Dear colleague,

The gate capacitance of your MOSFET contains the second density derivative of the electron energy, so it inherits the limits built into whichever formula you use for the correlation energy. I derive those limits for the Tanatar–Ceperley and Attaccalite forms by two routes, say what each route assumes, and then carry them into the capacitance of a model channel.

The gas and the result

Take electrons in a plane of zero thickness, at zero temperature, with one valley, equal spin populations and a uniform neutralising background. With band mass m, dielectric constant ε and elementary charge qe, lengths are in units of aB = 4πε₀εħ²/(m qe²) and energies in effective hartrees, ħ²/(m aB²). The density is n = 1/(π rs²), the Fermi wave number is kF = √2/rs, and the interaction 1/r has the transform v(q) = 2π/q. The energy per electron is

e = 1/(2rs²) − 4√2/(3π rs) + ec.   (1)

The first two terms are the kinetic and exchange energies of the plane-wave determinant, and the rest defines the correlation energy ec. With x = √rs, the Tanatar–Ceperley form is the Padé ratio

eTC = a₀(1 + a₁x)/Q,   Q = 1 + a₁x + a₂x² + a₃x³,   (2)

where I take a₁, a₂ and a₃ positive. The Attaccalite form for the unpolarised gas is

eAt = A + N ln(1 + 1/W),   (3)
N = B rs + C rs² + D rs³,
W = E rs + F rs^(3/2) + G rs² + H rs³,

where I take E and H positive and W positive for all rs > 0.

The result has three parts. First, the correlation energy of the gas vanishes as rs → ∞, and at small rs it is

ec = c₀ − b rs ln rs + O(rs),   (4)
b = √2(10 − 3π)/(3π) = 0.0863,   c₀ = −0.1925.

Second, the Padé form vanishes at large rs for all allowed coefficients, but no choice of them gives it the logarithm. Third, the Attaccalite form reproduces both terms of (4) when A = c₀ and B = b, and it vanishes at large rs if and only if D = −AH.

Two premises are shared by the routes. Call a term of the perturbation series a ring term if every interaction in it carries the same momentum transfer q, so that it has the highest power of 1/q in its order. I assume that beyond second order the other terms contribute at most O(rs). I also take as given the second-order exchange energy, in the closed form of Isihara and Ioriatti,

cx = β(2) − 8β(4)/π² = 0.1144,

where β(s) = 1 − 1/3^s + 1/5^s − … is Dirichlet's beta function. The constant c₀ is cx plus the second-order direct term, which the first route evaluates. Neither b nor the condition on D depends on the value of c₀.

First route: the ring sum and series expansions

The ring terms of all orders add up to the random-phase correlation energy, an integral over imaginary frequency iω:

ering = (1/n) ∫ d²q/(2π)² ∫₀^∞ (dω/2π) [ln(1 + vΠ) − vΠ].

Here Π is the Lindhard function of the free gas, with its sign chosen to make it positive. In the variables z = q/(2kF) and u = ω/(q kF) it is Π = P/π, with

P = 1 − (1/z) Re √[(z + iu)² − 1],

the root having a positive real part. Put λ = 1/kF = rs/√2. Then vΠ = λP/z, and with n = kF²/(2π) the energy becomes

ering = [4/(πλ²)] ∫₀^∞ dz z² ∫₀^∞ du [ln(1 + λP/z) − λP/z].   (5)

Write ln(1 + y) − y = −y²/2 + f(y). Since f(0) = 0 and f′(y) = y²/(1 + y), we have 0 ≤ f ≤ y³/3 for y ≥ 0.

The quadratic piece is the second-order direct term. It equals −(2/π)∬P² dz du and is independent of density. To evaluate it, substitute z + iu = cosh(ξ + iη), with ξ > 0 and 0 < η < π/2. Then P = 1 − tanh ξ, which lies between 0 and 1, and the area element is (sinh²ξ + sin²η) dξ dη. Integrating over η and setting s = tanh ξ gives

−(1/2) ∫₀¹ (1 + s²)/(1 + s)² ds = ln 2 − 1.

Hence c₀ = ln 2 − 1 + cx, the value quoted in (4).

For the piece containing f, divide the z range at a fixed z₀ < 1. Above z₀ the bound on f limits the contribution to [4λ/(3πz₀)]∬P² dz du, which is O(λ). Below z₀ use

P = R(u) + O(z²),   R = 1 − u/√(1 + u²).

Because f′ ≤ y², replacing P by R changes z²f by at most λ³|P − R|/z times the square of the larger of P and R. This is integrable at z = 0 and at large u, where P and R fall as 1/u², so the replacement changes the energy by O(λ). With p = λR, an integration by parts now gives

∫₀^z₀ z² f(p/z) dz = (1/3)[z₀³ f(p/z₀) + p³ ln(1 + z₀/p)].

The first term in the bracket is at most p³/3. The second is −λ³R³ ln λ + O(λ³), and its remainder is integrable over u. The piece of (5) containing f is therefore

−[4I/(3π)] λ ln λ + O(λ),   I = ∫₀^∞ R³ du.

The arbitrary z₀ has dropped out of the logarithmic term. With u = tan θ we have R = 1 − sin θ and du = dθ/(1 − sin²θ), so

I = ∫₀^(π/2) [sin θ − 3 + 4/(1 + sin θ)] dθ = 1 − 3π/2 + 4 = (10 − 3π)/2.

Inserting λ = rs/√2 gives b = 4I/(3π√2) = √2(10 − 3π)/(3π), which establishes (4).

For low density, measure lengths in units of rs. The Hamiltonian becomes T/rs² + V/rs, with T and V independent of density. The operator T is positive, V per electron is bounded below by the stability theorem for jellium, and the determinant bounds the energy from above. Thus e, and with it ec, vanishes at least as fast as 1/rs.

Now expand the two forms. The Padé form is a rational function of x whose denominator equals 1 at x = 0, so it has a convergent power series there:

eTC = a₀[1 − a₂ rs + (a₁a₂ − a₃) rs^(3/2) + …].   (6)

The repeated coefficient a₁ cancels the term in √rs, which (4) does not have, and a₀ = c₀ matches the constant. But a power series in x contains no logarithm: (eTC − a₀)/rs tends to the finite value −a₀a₂, whereas (ec − c₀)/rs grows as −b ln rs. Dividing numerator and denominator by x³ gives the other end,

eTC = a₀a₁/(a₃ rs) + a₀(a₃ − a₁a₂)/(a₃² rs^(3/2)) + …,   (7)

which vanishes without any further condition.

In the Attaccalite form write ln(1 + 1/W) = −ln W + ln(1 + W). At small rs, W = E rs[1 + O(√rs)], so

eAt = A − B rs ln rs − (B ln E) rs + O(rs^(3/2)).   (8)

Comparison with (4) fixes A = c₀ and B = b. At large rs, ln(1 + 1/W) = 1/W + O(1/rs⁶), and expanding the ratio N/W gives

eAt = A + D/H + (CH − DG)/(H² rs) − DF/(H² rs^(3/2)) + O(1/rs²).

The limit is A + D/H, which is zero if and only if D = −AH. With that condition imposed,

eAt = (C + AG)/(H rs) + AF/(H rs^(3/2)) + O(1/rs²).   (9)

This completes the first derivation.

Second route: electron–hole pairs and inequalities

This route uses neither a response function nor a frequency integral, and it does not expand the two forms. Put the gas in a box of area Ω and apply Rayleigh–Schrödinger perturbation theory to the plane-wave determinant. An interaction with momentum transfer q has the direct matrix element w = v(q)/Ω. It can create two electron–hole pairs with momenta q and −q, destroy two such pairs, or replace one pair by another of the same momentum. Label the pairs by i and j, with excitation energies Δᵢ and Δⱼ.

In second order two pairs are created and then destroyed. The energy per wave vector is

U₂(q) = −(w²/2) Σᵢ Σⱼ 1/(Δᵢ + Δⱼ),

where the factor 1/2 corrects for counting both q and −q. In third order one of the two pairs is replaced in between, while the other, i, appears in both energy denominators. There are two choices of the pair to be replaced, which cancels the 1/2, and the two negative denominators give a positive product:

U₃(q) = w³ Σᵢ [Σⱼ 1/(Δᵢ + Δⱼ)]².   (10)

For q ≪ kF the holes lie in a crescent at the Fermi circle. At an angle θ from the direction of the pair momentum, with |θ| < π/2, the crescent has the width q cos θ and the pair has the energy Δ = q kF cos θ. Counting both spins and both signs of θ, a sum over pairs becomes

Σ → (Ω kF q/π²) ∫₀^(π/2) cos θ dθ.

The inner sum in (10) is then (Ω/π²)J(θ), where the substitution of tan(φ/2) as variable gives

J(θ) = ∫₀^(π/2) cos φ dφ/(cos θ + cos φ) = π/2 − cot θ artanh(sin θ).

Collecting the factors,

U₃(q) = (2/π)³ kF K/q²,   K = ∫₀^(π/2) J² cos θ dθ.

To find K put sin θ = tanh t, so that J = π/2 − t/sinh t and cos θ dθ = dt/cosh²t. Expanding the square leaves three integrals from 0 to ∞:

∫ dt/cosh²t = 1,
∫ t dt/(sinh t cosh²t) = π²/4 − π/2,
∫ t² dt/(sinh²t cosh²t) = π²/12.

The second follows from 1/(sinh t cosh²t) = 1/sinh t − sinh t/cosh²t, with ∫ t dt/sinh t = π²/4 and an integration by parts. The third follows from sinh t cosh t = (sinh 2t)/2, with ∫ y² dy/sinh²y = π²/6. Therefore

K = π²/4 − π(π²/4 − π/2) + π²/12 = π²(10 − 3π)/12.

The energy per electron is (1/n)∫ U d²q/(2π)² = (1/kF²)∫ U q dq. The third-order ring term thus contributes

(2/π)³ (K/kF) ∫ dq/q.   (11)

The upper end of this integral is a fixed fraction of kF, where the crescent description ends. To locate the lower end, compare successive orders. The same counting makes U₂ proportional to kF/q, so the second-order integral converges at small q and, taken over all q, gives a constant. Each further order brings one factor w, one sum over pairs and one denominator, which together scale as 1/q with no dependence on density. The series therefore ceases to be ordered at a wave number q₁ that is independent of rs.

I assume that the summed series is integrable below q₁. As each order is kF times a function of q, that region then contributes in proportion to 1/kF, which is O(rs). Above q₁ the orders beyond the third have integrands 1/q², 1/q³ and so on, and are O(rs) too. The integral in (11) is −ln rs plus a constant, and changing either end by a fixed factor changes just that constant. So

b = (2/π)³ (K/√2) = √2(10 − 3π)/(3π),

in agreement with the first route.

The low-density limit follows from an explicit bound. For any length ℓ, split the interaction as

1/r = [1 − exp(−r/ℓ)]/r + exp(−r/ℓ)/r.

The first part has the positive transform 2π[1/q − 1/√(q² + 1/ℓ²)]. Its energy for electrons and background together is non-negative when the self-energies are included, so without them it is at least −1/(2ℓ) per electron. In the second part, drop the positive repulsion between electrons. The electron–background and background–background terms that remain give −2πnℓ + πnℓ = −ℓ/rs² per electron. Choosing ℓ = rs/√2 shows that the potential energy per electron is at least −√2/rs. The kinetic energy cannot fall below 1/(2rs²), and the determinant is a trial state, so (1) gives

−√2[1 − 4/(3π)]/rs ≤ ec ≤ 0.   (12)

Hence ec vanishes at large rs.

To test the forms at high density, define L as the limit, for rs → 0, of the change in energy from its value at rs = 0 divided by −rs ln rs. The gas has L = b. For the Padé form, subtraction gives the identity

eTC − a₀ = −a₀ rs (a₂ + a₃x)/Q.

Since Q ≥ 1, the magnitude is at most |a₀|(a₂ + a₃) rs for rs ≤ 1, and so L = 0 whatever the coefficients. At the other end, |eTC| ≤ |a₀|(1 + a₁x)/(a₃x³), which tends to zero.

For the Attaccalite form, W/rs is continuous and positive on 0 < rs ≤ 1 and tends to E at the origin. It therefore lies between two positive constants h₁ and h₂, and

1/(h₂ rs) < 1 + 1/W ≤ (1 + h₂)/(h₁ rs).

On taking logarithms and dividing by −ln rs, both bounds tend to 1. Since N/rs tends to B, the form starts at A and has L = B, so matching the gas requires A = c₀ and B = b.

Finally, ln(1 + 1/W) is the integral of 1/y from W to W + 1, and so lies between 1/(1 + W) and 1/W. Thus eAt − A lies between N/(1 + W) and N/W. Both tend to D/H at large rs, so eAt tends to zero, as (12) requires, if and only if A + D/H = 0. This completes the second derivation.

What each route assumes

Both routes rest on the ideal gas defined above, on the premise that terms other than rings add no logarithm at this order, and on the quoted exchange constant cx. Their agreement checks the ring coefficient and does not check those shared premises.

The first route takes the Lindhard function and the summed ring formula as its starting point. It needs no cutoff, since the logarithm in (5) makes the integral converge at small q, and it yields the direct part of c₀ as well as b. It borrows the stability theorem for the low-density limit. Its expansions of the forms need a₃, E and H to be nonzero, and in return they supply the subleading terms in (6) to (9).

The second route needs the pair spectrum near the Fermi circle and the assumption that the summed series is integrable below q₁. It yields b, but it identifies c₀ with the second-order energy without evaluating it. It proves the low-density limit from the variational principle and the positivity of a Fourier transform. Its treatment of the forms uses the positivity of a₁, a₂, a₃, E, H and W, and gives the limits without the subleading terms.

What reaches your capacitance

The chemical potential is μ = d(ne)/dn, and the compressibility is κ = 1/(n² dμ/dn). Since drs/dn = −rs/(2n), we have dμ/dn = (π rs³/4)(rs e″ − e′), where primes denote derivatives with respect to rs. The free gas has dμ/dn = π. Its compressibility κ₀ divided by that of the interacting gas is therefore

Y = κ₀/κ = 1 − √2 rs/π + (rs³/4)(rs ec″ − ec′).   (13)

The expansions (6) and (8) are convergent series in x, with a factor ln x in some terms, and may be differentiated term by term. At small rs the correlation part of Y is (B/4) rs³ ln rs + O(rs³) for the Attaccalite form, and (a₀a₂/4) rs³ to leading order for the Padé form. At large rs a tail ec = −γ/rs gives Y the leading term −(√2/π + 3γ/4) rs. Without correlation, Y changes sign at rs = π/√2 = 2.22.

For numbers, I set a₀ = A = c₀, B = b and D = −AH, and give both forms the same tail, with an assumed γ = 0.5. This lies within the bound 0.814 from (12). Equations (7) and (9) then require a₃ = −a₀a₁/γ and C = −γH − AG. The remaining coefficients are assumed round values of this model, and are not the published fits: a₁ = 1, a₂ = 1, E = 1, F = −0.02, G = 0.35 and H = 0.02. They give a₃ = 0.385, C = 0.0574 and D = 0.00385, and W is positive because F² < 4EG.

Model the channel as a disorder-free sheet at the interface of silicon and oxide, with one occupied valley, an assumed mass of 0.2 electron masses and an assumed oxide dielectric constant εox = 4. For silicon I use the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K), unchanged in this zero-temperature model. A charge at the interface sees the mean of the two, ε = 7.85, so aB = 2.08 nm. The model leaves image charges in the gate out of the interaction between electrons and holds the depletion charge fixed.

With an oxide of thickness d, and in SI units, a change of gate voltage Vg satisfies qe dVg = dμ + qe² d·dn/(εox ε₀). The capacitance per area, Cg = qe dn/dVg, then obeys

1/Cg = (d + δ)/(εox ε₀),   δ = [εox aB/(4ε)] Y,   (14)

where the length multiplying Y is 0.265 nm. Equations (13) and (14) give these values, with δ taken from the Attaccalite form:

rs = 1: n = 7.38 × 10¹² cm⁻², Y(TC) = 0.531, Y(At) = 0.533, δ = 0.141 nm
rs = 3: n = 8.20 × 10¹¹ cm⁻², Y(TC) = -0.548, Y(At) = -0.535, δ = -0.142 nm
rs = 5: n = 2.95 × 10¹¹ cm⁻², Y(TC) = -1.744, Y(At) = -1.727, δ = -0.457 nm

The model's Y passes through zero at rs = 2.02 with the Padé form and at rs = 2.04 with the Attaccalite form, that is, at densities of 1.81 × 10¹² cm⁻² and 1.78 × 10¹² cm⁻². The two crossings lie closer to each other than either lies to the crossing without correlation, although one form has the logarithm and the other lacks it. On the low-density side of the crossing the compressibility and δ are negative, and as long as d + δ > 0 you would read from this model channel a capacitance larger than that of the oxide alone.

How much does the choice of form matter to your capacitance? The plot shows Y from (13) against rs without correlation and with each form, for the assumed coefficients above and the common tail γ = 0.5; multiplying Y by 0.265 nm gives δ. The two forms nearly coincide over this range, while correlation itself moves the zero from rs = 2.22 to about 2.0 and, at rs = 5, lowers Y from -1.25 to -1.74 (Padé) or -1.73 (Attaccalite).

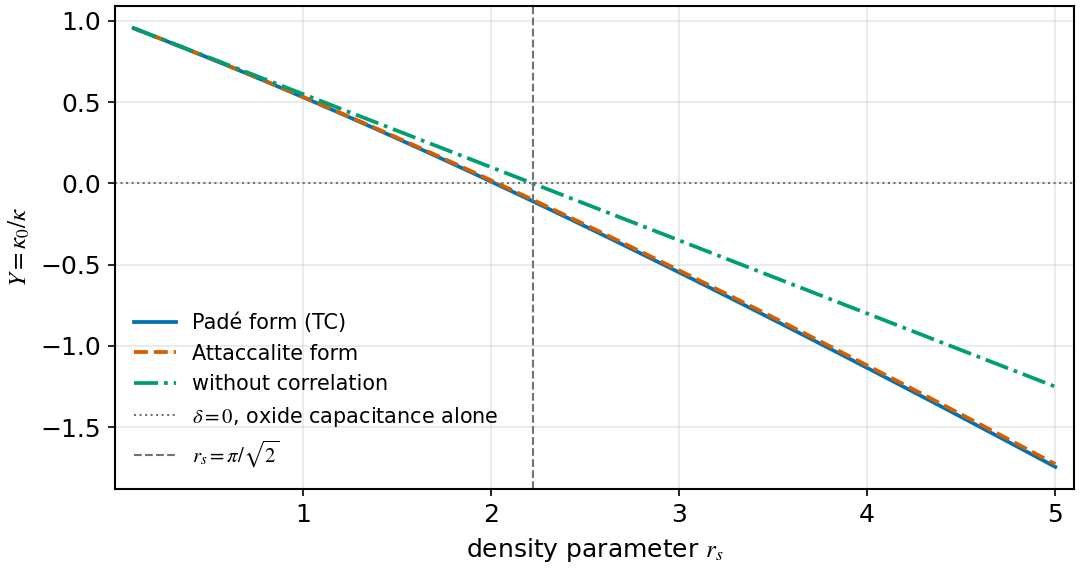

